# Slip lines on (001) and (111) silicon wafers: directions and projected widths

Slip on a {111} plane leaves a straight line where the plane meets a wafer face, and a band where the plane is seen through the wafer. The line direction follows from the normals of the slip plane and of the face; the band width also needs the wafer thickness.

## Premises and conventions

1. Silicon is cubic and its slip planes are {111}. In a cubic crystal the Miller indices $(hkl)$ of a plane are the components of a vector normal to it, referred to the cube axes. A normal and its negative describe the same plane, so the eight normals $(\pm1,\pm1,\pm1)$ give four orientations of slip plane.
2. The wafer is a flat slab of thickness $h$, with faces exactly parallel to the stated crystal plane. The unit vector $\mathbf N$ is normal to the faces, and $z=\mathbf N\cdot\mathbf r$ runs from 0 on one face to $h$ on the other.
3. Slip extends along its plane from one face to the other. Elastic bending of the wafer is left out.
4. A *trace* is the line in which a slip plane cuts a face. The *projected width* $w$ is the width of the slip band measured in the plane of the wafer, at right angles to the trace. The view is along $\mathbf N$ until an inclined beam is introduced.

## Step 1: direction of the trace

Let $\mathbf p$ be the index vector of the slip plane and $\mathbf P$ that of the face. A direction $\mathbf t$ along the trace lies in both planes, so

$$\mathbf p\cdot\mathbf t=0,\qquad \mathbf P\cdot\mathbf t=0 .$$

If $\mathbf p$ and $\mathbf P$ are not parallel, these two conditions fix $\mathbf t$ up to a factor:

$$\mathbf t\parallel \mathbf P\times\mathbf p .$$

If they are parallel, the slip plane is parallel to the face and has no trace on it.

## Step 2: projected width

Let $\theta$ be the angle between the two normals, with the sign of $\mathbf p$ chosen so that $0<\theta<\pi/2$. The unit normal of the slip plane can then be split into a part along $\mathbf N$ and a part in the wafer plane:

$$\mathbf n=\cos\theta\,\mathbf N+\sin\theta\,\mathbf u,\qquad \mathbf u\perp\mathbf N,\quad |\mathbf u|=1 .$$

Since $\mathbf t$ is perpendicular to both $\mathbf n$ and $\mathbf N$, it is perpendicular to $\mathbf u$. The coordinate $x=\mathbf u\cdot\mathbf r$ therefore measures distance across the band.

The slip plane has the equation $\mathbf n\cdot\mathbf r=d$, with $d$ constant. In terms of $x$ and $z$ this reads

$$x\sin\theta+z\cos\theta=d
\quad\Longrightarrow\quad
x(z)=\frac{d-z\cos\theta}{\sin\theta}.$$

Because $x$ changes linearly with $z$, the edges of the band are the traces on the two faces. Their separation is

$$w=x(0)-x(h)=h\cot\theta .$$

The angle need not be evaluated. From $|\mathbf p\cdot\mathbf P|=|\mathbf p||\mathbf P|\cos\theta$ and $|\mathbf P\times\mathbf p|=|\mathbf p||\mathbf P|\sin\theta$,

$$w=h\,\frac{|\mathbf p\cdot\mathbf P|}{|\mathbf P\times\mathbf p|}.$$

## Step 3: the (001) face

Here $\mathbf P=(0,0,1)$, and for $\mathbf p=(p_1,p_2,p_3)$ the cross product is

$$\mathbf P\times\mathbf p=(-p_2,\;p_1,\;0).$$

With signs chosen so that $p_3=1$, the four slip planes give:

| Slip plane | $\mathbf P\times\mathbf p$ | Trace, as an undirected line | Direction of $\mathbf u$ |
|---|---|---|---|
| $(111)$ | $(-1,1,0)$ | $[1\bar{1}0]$ | $[110]$ |
| $(\bar{1}\bar{1}1)$ | $(1,-1,0)$ | $[1\bar{1}0]$ | $[\bar{1}\bar{1}0]$ |
| $(\bar{1}11)$ | $(-1,-1,0)$ | $[110]$ | $[\bar{1}10]$ |
| $(1\bar{1}1)$ | $(1,1,0)$ | $[110]$ | $[1\bar{1}0]$ |

The four planes share two trace directions. These are perpendicular, because $[1\bar{1}0]\cdot[110]=1-1+0=0$.

For each plane $|\mathbf p\cdot\mathbf P|=1$ and $|\mathbf P\times\mathbf p|=\sqrt2$. Hence

$$\boxed{w_{001}=\frac{h}{\sqrt2}}$$

The corresponding angle between slip plane and face is $\theta=\arctan\sqrt2$, or 54.74°.

The same geometry applies if slip starts at one face and stops at a depth $d_s<h$. Replacing $h$ by $d_s$ gives $w=d_s/\sqrt2$, so a measured width yields the depth $d_s=\sqrt2\,w$.

## Step 4: the (111) face

Here $\mathbf P=(1,1,1)$. The slip plane $(111)$ is parallel to the face and leaves no trace. The other three, with signs chosen so that $\mathbf p\cdot\mathbf P=1$, give:

| Slip plane | $\mathbf P\times\mathbf p$ | Trace |
|---|---|---|
| $(\bar{1}11)$ | $(0,-2,2)$ | $[0\bar{1}1]$ |
| $(1\bar{1}1)$ | $(2,0,-2)$ | $[10\bar{1}]$ |
| $(11\bar{1})$ | $(-2,2,0)$ | $[\bar{1}10]$ |

Each trace vector in the last column has length $\sqrt2$, and each pair has scalar product $-1$. The cosine of the angle between two of these directed vectors is therefore $-1/2$. A trace has no sense of direction, so reversing one vector gives the acute angle between the lines:

$$\cos\phi=\frac12,\qquad \phi=\frac{\pi}{3}.$$

The three ⟨110⟩ traces are thus 60° apart.

For the width, $|\mathbf p\cdot\mathbf P|=1$ and $|\mathbf P\times\mathbf p|=\sqrt8$, so

$$\boxed{w_{111}=\frac{h}{2\sqrt2}}$$

At equal thickness, a band on a (111) wafer has half the projected width of a band on a (001) wafer. Its slip plane is steeper, at 70.53° to the face.

## Step 5: an inclined beam in X-ray topography

Now let the diffracted beam leave the wafer along a direction $\mathbf s$ with $\mathbf s\cdot\mathbf N>0$. Take as a further premise that each point of the slip band is imaged along $\mathbf s$, at unit magnification, onto a flat detector parallel to the wafer. Apart from a shift common to all points, the image of $\mathbf r$ is

$$\mathbf r'=\mathbf r-z\,\frac{\mathbf s}{\mathbf s\cdot\mathbf N}.$$

All points of one trace have the same $z$, so they shift together. Its image remains parallel to $\mathbf t$, and the line directions found above are unchanged.

Across the band, define the signed inclination $\beta$ by

$$\tan\beta=\frac{\mathbf s\cdot\mathbf u}{\mathbf s\cdot\mathbf N}.$$

Then $x'=x-z\tan\beta$, and the separation of the two imaged edges is

$$w'=|x'(0)-x'(h)|=h\,|\cot\theta+\tan\beta| .$$

For $\beta=0$ this returns $w=h\cot\theta$. If $\tan\beta=-\cot\theta$, the beam runs within the slip plane and the band is imaged as a line.

On (001), suppose the beam is inclined from $[001]$ towards $[110]$ by a positive angle $\beta_0$ with $\tan\beta_0<1/\sqrt2$. The table in Step 3 then gives three cases:

- For $(111)$, $\mathbf u$ points along $[110]$, so $\beta=\beta_0$ and $w'_+=h\left(1/\sqrt2+\tan\beta_0\right)$.
- For $(\bar{1}\bar{1}1)$, $\mathbf u$ is reversed, so $\beta=-\beta_0$ and $w'_-=h\left(1/\sqrt2-\tan\beta_0\right)$.
- For $(\bar{1}11)$ and $(1\bar{1}1)$, $\mathbf u$ is perpendicular to $[110]$, so $\beta=0$ and the width remains $h/\sqrt2$.

The inclined beam therefore separates the two slip planes that share the trace $[1\bar{1}0]$. The mean of their widths is

$$\frac{w'_++w'_-}{2}=\frac{h}{\sqrt2},$$

which is the width seen along the wafer normal.

## Numerical illustration: a (001) silicon wafer

Take a wafer of thickness $h$ = 775 µm with slip extending through the full thickness. Viewed along the normal, every slip band has the width

$$w_{001}=\frac{h}{\sqrt2},$$

which is 548 µm. The bands run along $[110]$ and $[1\bar{1}0]$.

For the topograph, let the diffracted beam be inclined from $[001]$ towards $[110]$ by an assumed angle $\beta_0$ = 10°. The imaged widths are:

| Slip plane | Line direction | Formula | Imaged width (µm) |
|---|---|---|---|
| $(111)$ | $[1\bar{1}0]$ | $h(1/\sqrt2+\tan\beta_0)$ | 685 |
| $(\bar{1}\bar{1}1)$ | $[1\bar{1}0]$ | $h(1/\sqrt2-\tan\beta_0)$ | 411 |
| $(\bar{1}11)$, $(1\bar{1}1)$ | $[110]$ | $h/\sqrt2$ | 548 |

The mean of the first two widths is 548 µm, equal to the width in the normal view.

The imaged widths of the bands from the four slip planes are compared as functions of the inclination $\beta_0$, with the thickness held at $h$ = 775 µm. All four widths coincide at $\beta_0=0$; as the beam tilts, the $(111)$ band widens and the $(\bar{1}\bar{1}1)$ band narrows by the same amount, almost to a line at the right-hand end, while the other two keep their width.

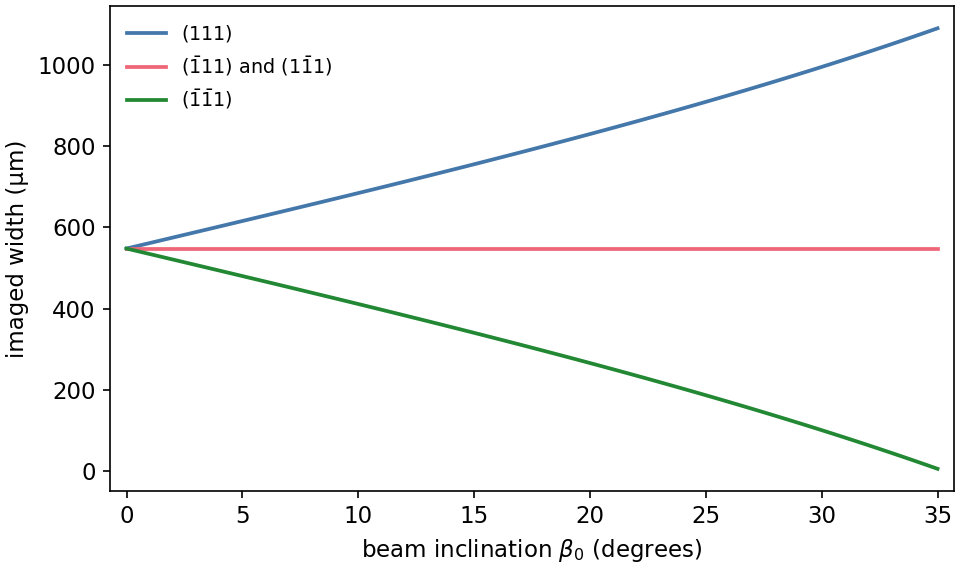

